# Quasi-electric fields and the transit time of a graded layer

A p-type Hg$_{1-x}$Cd$_x$Te detector layer occupies $0<z<W$. Its composition $x$ is graded so that the gap falls linearly from the face $z=0$ to the collecting junction at $z=W$. Electrons are released in a thin sheet at $z=0$. This guide finds the force on each kind of carrier and the mean time an electron needs to reach the junction, first from a continuum equation and then from a random walk.

At each **Predict** line, cover the text below it and write down your answer before reading on.

## The question and the conventions

All energies are electron energies. $E_c(z)$ and $E_v(z)$ are the band edges including the electrostatic energy, and $E_g=E_c-E_v$. The elementary charge is $q>0$, and an electron carries $-q$. The grading strength is the dimensionless number $\eta$:

$$E_g(0)-E_g(W)=\eta\,k_BT .$$

Positive $\eta$ means that the gap narrows towards the junction. The flux $J$ counts electrons per area and time, positive towards $+z$.

Both derivations use the following model:

- The acceptor doping is uniform and fully ionised, the layer is neutral, and the injected electron density is far below the hole density. The hole density $p$ is then uniform.
- The hole current is zero.
- Both carriers are nondegenerate and at the lattice temperature $T$.
- The effective masses, and with them the effective densities of states $N_c$ and $N_v$, do not depend on $z$. Nor does the electron diffusivity $D$.
- No electron recombines inside the layer or at $z=0$, and the junction removes every electron that arrives.

The results to be derived are the forces

$$F_e=-\frac{dE_c}{dz},\qquad F_h=+\frac{dE_v}{dz},$$

and the transit time

$$\tau=\frac{W^2}{D}\,g(\eta),\qquad g(\eta)=\frac{\eta-1+e^{-\eta}}{\eta^2}.$$

## Route A: envelope equation and continuum flux

### Step A1. The force on an electron

In a slowly varying potential, the envelope function of an electron near an isotropic, parabolic band minimum obeys a Schrödinger equation with the Hamiltonian

$$H_e=\frac{\hat p^2}{2m_e^*}+E_c(z),\qquad \hat p=-i\hbar\frac{d}{dz}.$$

The motion parallel to the layer separates off and is omitted here. The band edge stands where a potential energy would stand.

**Predict:** what does the commutator $[H_e,\hat p]$ contain?

The kinetic term commutes with $\hat p$ because the mass is uniform. The band edge leaves

$$[H_e,\hat p]=i\hbar\,\frac{dE_c}{dz}.$$

The equation of motion for an expectation value then gives

$$\frac{d\langle \hat p\rangle}{dt}=\frac{i}{\hbar}\langle[H_e,\hat p]\rangle=-\left\langle\frac{dE_c}{dz}\right\rangle .$$

For a wave packet across which the slope of $E_c$ is constant, the average equals the local slope. The force on the electron is therefore $F_e=-dE_c/dz$.

### Step A2. The force on a hole

Removing an electron of energy $E$ from a full valence band changes the energy of the band by $-E$. Near an isotropic, parabolic band maximum the hole Hamiltonian is therefore

$$H_h=\frac{\hat p^2}{2m_h^*}-E_v(z).$$

**Predict:** which sign does the hole force have?

The potential energy is now $-E_v$. The same commutator argument gives $F_h=+dE_v/dz$.

Adding the two forces yields

$$F_e+F_h=-\frac{dE_g}{dz}.$$

In a uniform alloy the right side vanishes, and the forces are equal and opposite, as an electrostatic field requires. In a graded alloy they need not be opposite.

The same content can be written with quasi-electric fields, defined by $F_e=-q\mathcal E_e$ and $F_h=+q\mathcal E_h$:

$$\mathcal E_e=\frac1q\frac{dE_c}{dz},\qquad \mathcal E_h=\frac1q\frac{dE_v}{dz},\qquad \mathcal E_e-\mathcal E_h=\frac1q\frac{dE_g}{dz}.$$

Thus the quasi-fields differ by the gap gradient divided by $q$, while the forces add up to minus the gap gradient.

### Step A3. Which band edge takes the slope?

The gap gradient fixes the difference of the two slopes. The doping settles each slope separately.

**Predict:** with uniform $p$ and no hole current, which edge is flat?

Zero hole current makes the hole quasi-Fermi level $\Phi_p$ constant. Nondegenerate statistics give

$$p=N_v\exp\!\left(\frac{E_v-\Phi_p}{k_BT}\right).$$

Since $p$, $N_v$ and $\Phi_p$ are all uniform, $E_v$ is uniform too. The whole gap gradient appears in the conduction band:

$$F_h=0,\qquad F_e=-\frac{dE_g}{dz}=\frac{\eta k_BT}{W}.$$

For positive $\eta$ the electron is pushed towards the junction while the hole feels no net force.

An electrostatic field may still be present. With electrostatic potential $\varphi$ and electron affinity $\chi$, the valence edge is $E_v=-q\varphi-\chi-E_g$. A flat edge requires

$$q\frac{d\varphi}{dz}=-\frac{d(\chi+E_g)}{dz}.$$

This electrostatic part cancels the compositional part of the hole force. Because $F_e$ depends on $E_g$ alone once $E_v$ is flat, the affinity does not enter the transit time.

### Step A4. The flux equation

By the Einstein relation, a force $F$ gives nondegenerate carriers the drift velocity $DF/k_BT$. With the constant force found above, the drift velocity is $D\eta/W$. Drift and diffusion add up to

$$J=-D\frac{dn}{dz}+\frac{D\eta}{W}\,n .$$

**Predict:** in steady state, how does $J$ depend on $z$, and what is $n(W)$?

Without recombination, $J$ has the same value at every $z$. The junction removes each arriving electron, so $n(W)=0$.

An integrating factor combines the two terms:

$$J=-D\,e^{\eta z/W}\frac{d}{dz}\!\left(n\,e^{-\eta z/W}\right).$$

Divide by $-D\,e^{\eta z/W}$ and integrate from $z$ to $W$. The upper limit contributes nothing because $n(W)=0$, and therefore

$$n(z)=\frac JD\int_z^W e^{-\eta(z'-z)/W}\,dz'
=\frac{JW}{\eta D}\left[1-e^{-\eta(1-z/W)}\right].$$

### Step A5. From stored electrons to a time

The number of electrons stored per area, divided by the number passing per area and time, defines the transit time:

$$\tau=\frac1J\int_0^W n(z)\,dz .$$

**Predict:** the bracket in $n(z)$ has two terms. What does each contribute to the integral?

The constant term gives $W$. The exponential term gives $W(1-e^{-\eta})/\eta$, to be subtracted. Hence

$$\tau=\frac{W}{\eta D}\left[W-\frac{W(1-e^{-\eta})}{\eta}\right]
=\frac{W^2}{D}\,\frac{\eta-1+e^{-\eta}}{\eta^2}.$$

This completes the first derivation.

## Route B: a random walk with detailed balance

The second route starts again from the model. It uses neither an envelope equation nor a flux equation, and it follows one electron at a time.

### Step B1. Hopping rates

Cut the layer into $N$ slices of width $a=W/N$, numbered $j=0,1,\dots,N-1$. Slice $N$ stands for the junction. Every slice offers the same number of effective band states. An electron hops to the right with rate $r$ and to the left with rate $l$.

In equilibrium, the mean occupation of slice $j$ is proportional to $e^{-E_{c,j}/k_BT}$. Detailed balance makes the hops between two neighbours cancel:

$$r\,e^{-E_{c,j}/k_BT}=l\,e^{-E_{c,j+1}/k_BT}.$$

**Predict:** if the band edge drops by $\theta k_BT$ from one slice to the next, what is $r/l$?

The ratio is $r/l=e^{\theta}$. A symmetric choice with this ratio is

$$r=\nu e^{\theta/2},\qquad l=\nu e^{-\theta/2}.$$

In a flat band, the variance of the position grows at the rate $2\nu a^2$. Diffusion requires this to be $2D$, which fixes $\nu=D/a^2$.

### Step B2. The forces from the drift of the walk

The mean velocity of the walker is

$$v=a(r-l)=\frac{2D}{a}\sinh\frac{\theta}{2}.$$

**Predict:** what remains of $v$ when the slices become thin?

For small $a$ the drop per slice is $\theta k_BT=-a\,dE_c/dz$, and the hyperbolic sine may be replaced by its argument. This gives

$$v\to\frac{D\theta}{a}=\frac{D}{k_BT}\left(-\frac{dE_c}{dz}\right).$$

A force $F$ produces the drift velocity $DF/k_BT$, again by the Einstein relation. Comparison gives $F_e=-dE_c/dz$.

A hole has the energy $-E_v$. Replacing $E_c$ by $-E_v$ in the balance condition, and $D$ by the hole diffusivity, gives $F_h=+dE_v/dz$. The sum is again $-dE_g/dz$.

### Step B3. The flat valence edge, seen by hopping holes

Let holes hop right with rate $r_h$ and left with rate $l_h$ between slices $j$ and $j+1$. Zero hole current means $p_jr_h=p_{j+1}l_h$.

**Predict:** what follows for the two rates when $p$ is uniform?

They are equal. Detailed balance for holes reads

$$\frac{r_h}{l_h}=\exp\!\left(\frac{E_{v,j+1}-E_{v,j}}{k_BT}\right),$$

so equal rates mean equal valence edges. The conduction edge therefore takes the full drop $\eta k_BT$, shared by $N$ equal steps:

$$\theta=\frac{\eta}{N}.$$

### Step B4. The time to advance by one slice

Let $t_j$ be the mean time for an electron in slice $j$ to reach slice $j+1$ for the first time. From slice 0 it can hop only to the right, so $t_0=1/r$.

For $j\ge1$, the electron waits for the mean time $1/(r+l)$. With probability $l/(r+l)$ it then hops backwards.

**Predict:** after a backward hop, how much time is still needed on average?

It must first return to slice $j$, which takes $t_{j-1}$, and then advance, which takes $t_j$. Therefore

$$t_j=\frac1{r+l}+\frac{l}{r+l}\,(t_{j-1}+t_j),$$

which rearranges to

$$t_j=\frac1r+\frac lr\,t_{j-1}.$$

With $\rho=l/r=e^{-\theta}$, repeated insertion builds a geometric series:

$$t_j=\frac1r\left(1+\rho+\dots+\rho^{\,j}\right)=\frac1r\,\frac{1-\rho^{\,j+1}}{1-\rho}.$$

### Step B5. The time to cross the layer

An electron that starts in slice 0 must complete the advances $j=0$ to $N-1$ one after another. The mean crossing time is the sum of their means:

$$\tau_N=\sum_{j=0}^{N-1}t_j
=\frac1r\left[\frac{N}{1-\rho}-\frac{\rho(1-\rho^N)}{(1-\rho)^2}\right].$$

**Predict:** what is $\rho^N$?

It is $e^{-N\theta}=e^{-\eta}$ for every $N$. Inserting $r=(DN^2/W^2)\,e^{\theta/2}$ and using $1-\rho=2e^{-\theta/2}\sinh(\theta/2)$ gives

$$\tau_N=\frac{W^2}{DN^2}\left[\frac{N}{2\sinh(\theta/2)}-\frac{e^{-\theta/2}(1-e^{-\eta})}{4\sinh^2(\theta/2)}\right].$$

### Step B6. Thin slices

**Predict:** as $N\to\infty$, what do the two terms become?

Since $\theta=\eta/N$, the product $2N\sinh(\theta/2)$ tends to $\eta$. The first term tends to $1/\eta$ and the second to $(1-e^{-\eta})/\eta^2$, both in units of $W^2/D$. Thus

$$\tau=\lim_{N\to\infty}\tau_N=\frac{W^2}{D}\left[\frac1\eta-\frac{1-e^{-\eta}}{\eta^2}\right]
=\frac{W^2}{D}\,\frac{\eta-1+e^{-\eta}}{\eta^2}.$$

This completes the second derivation.

## Why the two clocks agree

Route A divides a stored number by a flux. Route B averages the arrival times of single electrons.

**Predict:** if $S(t)$ is the probability that an electron is still in the layer at a time $t$ after its release, how many electrons are stored in steady state?

Electrons released between $t$ and $t+dt$ ago contribute $J\,S(t)\,dt$ per area. The stored number per area is therefore

$$\int_0^\infty J\,S(t)\,dt=J\,\tau,$$

because the integral of the survival probability is the mean arrival time. Dividing by $J$ gives the definition used in Route A.

## Reading the result

The function $g$ has a compact integral form:

$$g(\eta)=\int_0^1(1-s)\,e^{-\eta s}\,ds .$$

**Predict:** does $g$ rise or fall as $\eta$ grows?

For $0<s<1$ the integrand decreases when $\eta$ increases, so $g$ falls steadily. At $\eta=0$ the integral equals $1/2$, which gives the pure diffusion time

$$\tau_0=\frac{W^2}{2D}.$$

For strong grading, write

$$\eta\,g(\eta)=1-\frac{1-e^{-\eta}}{\eta}.$$

The right side tends to 1, and therefore $\tau$ approaches $W^2/(\eta D)$. This is the width divided by the drift velocity $D\eta/W$. At finite positive $\eta$ the transit time is shorter than this drift time by the fraction $(1-e^{-\eta})/\eta$.

The full curve stays below both limiting times and bends gradually from the diffusion level towards the drift line. Plotted is $\tau/\tau_0$ against positive $\eta$ at fixed $W$ and $D$, together with the drift time in the same unit. The two limits cross at $\eta=2$, where neither is a good approximation to the full result.

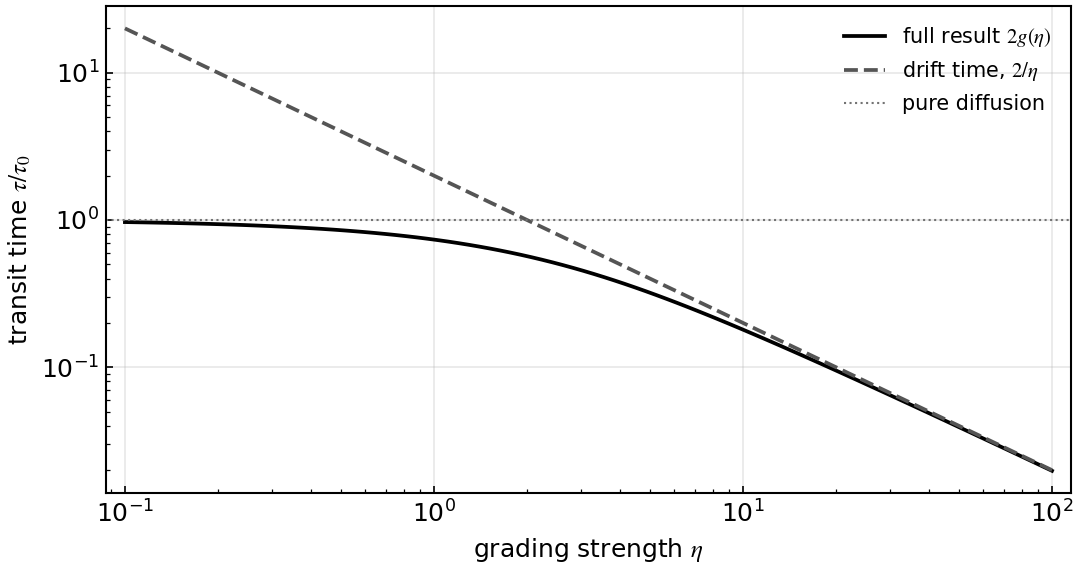

| $\eta$ | $\tau/\tau_0=2g(\eta)$ |
|---:|---:|
| 0 | 1 |
| 1 | 0.736 |
| 2 | 0.568 |
| 5 | 0.321 |
| 10 | 0.180 |

## A worked layer

Take a model layer at 80 K. Its width of 5000 nm, its electron diffusivity of 100 cm²/s and its total gap drop of 40 meV are assumed parameters. The times below belong to this model.

**Predict:** is the grading weak or strong compared with $k_BT$?

The thermal energy is 6.89 meV, so $\eta=$ 5.80. The gap drop is several times the thermal energy.

The magnitude of the electron quasi-field is $\eta k_BT/(qW)=$ 80.0 V/cm, and the hole quasi-field is zero. The three times are:

- Without grading, $\tau_0=$ 1.25 ns.
- With grading, $\tau=$ 0.357 ns.
- The drift time $W^2/(\eta D)$ is 0.431 ns.

The random walk can be evaluated before its limit is taken. With 40 slices it gives 0.362 ns, and with 400 slices 0.357 ns. The second value lies closer to the continuum result.

## Two problems

**Problem 1.** The same model layer is mounted the wrong way round, so that the gap widens towards the junction. How long is the transit time?

*Solution.* Neither derivation used the sign of $\eta$. Put $\eta=-b$ with $b>0$:

$$\tau=\frac{W^2}{D}\,\frac{e^{b}-1-b}{b^2}.$$

With the magnitude of $\eta$ from the worked layer, this gives 24.1 ns. The electron must now diffuse against the force.

**Problem 2.** Which gap drop halves the transit time of the ungraded model layer?

*Solution.* The condition is $g(\eta)=1/4$. Its root is $\eta=$ 2.56, which at 80 K means a gap drop of 17.6 meV. The width and the diffusivity cancel from the condition.

## What each route assumes

Both routes rest on the model stated at the start. They use its premises in different places and add their own.

**Route A** assumes:

- A single-band envelope equation with isotropic, parabolic bands and uniform masses. The force follows from it for packets across which the band-edge slope is constant.
- A local flux equation in which drift and diffusion add, with the Einstein relation linking them.
- A steady state. The transit time is defined as the stored number divided by the flux.

**Route B** assumes:

- Memoryless hops between neighbouring slices, with an equal number of effective states in each slice.
- Detailed balance at temperature $T$, which brings the band edges into the rates. The Einstein relation serves to name the force, and the crossing time does not need it.
- The limit of thin slices at fixed $W$, $D$ and $\eta$. The transit time is defined as the mean first arrival time of one electron, so no steady state is needed.

Under these premises both routes give

$$F_e+F_h=-\frac{dE_g}{dz},\qquad \tau=\frac{W^2}{D}\,\frac{\eta-1+e^{-\eta}}{\eta^2}.$$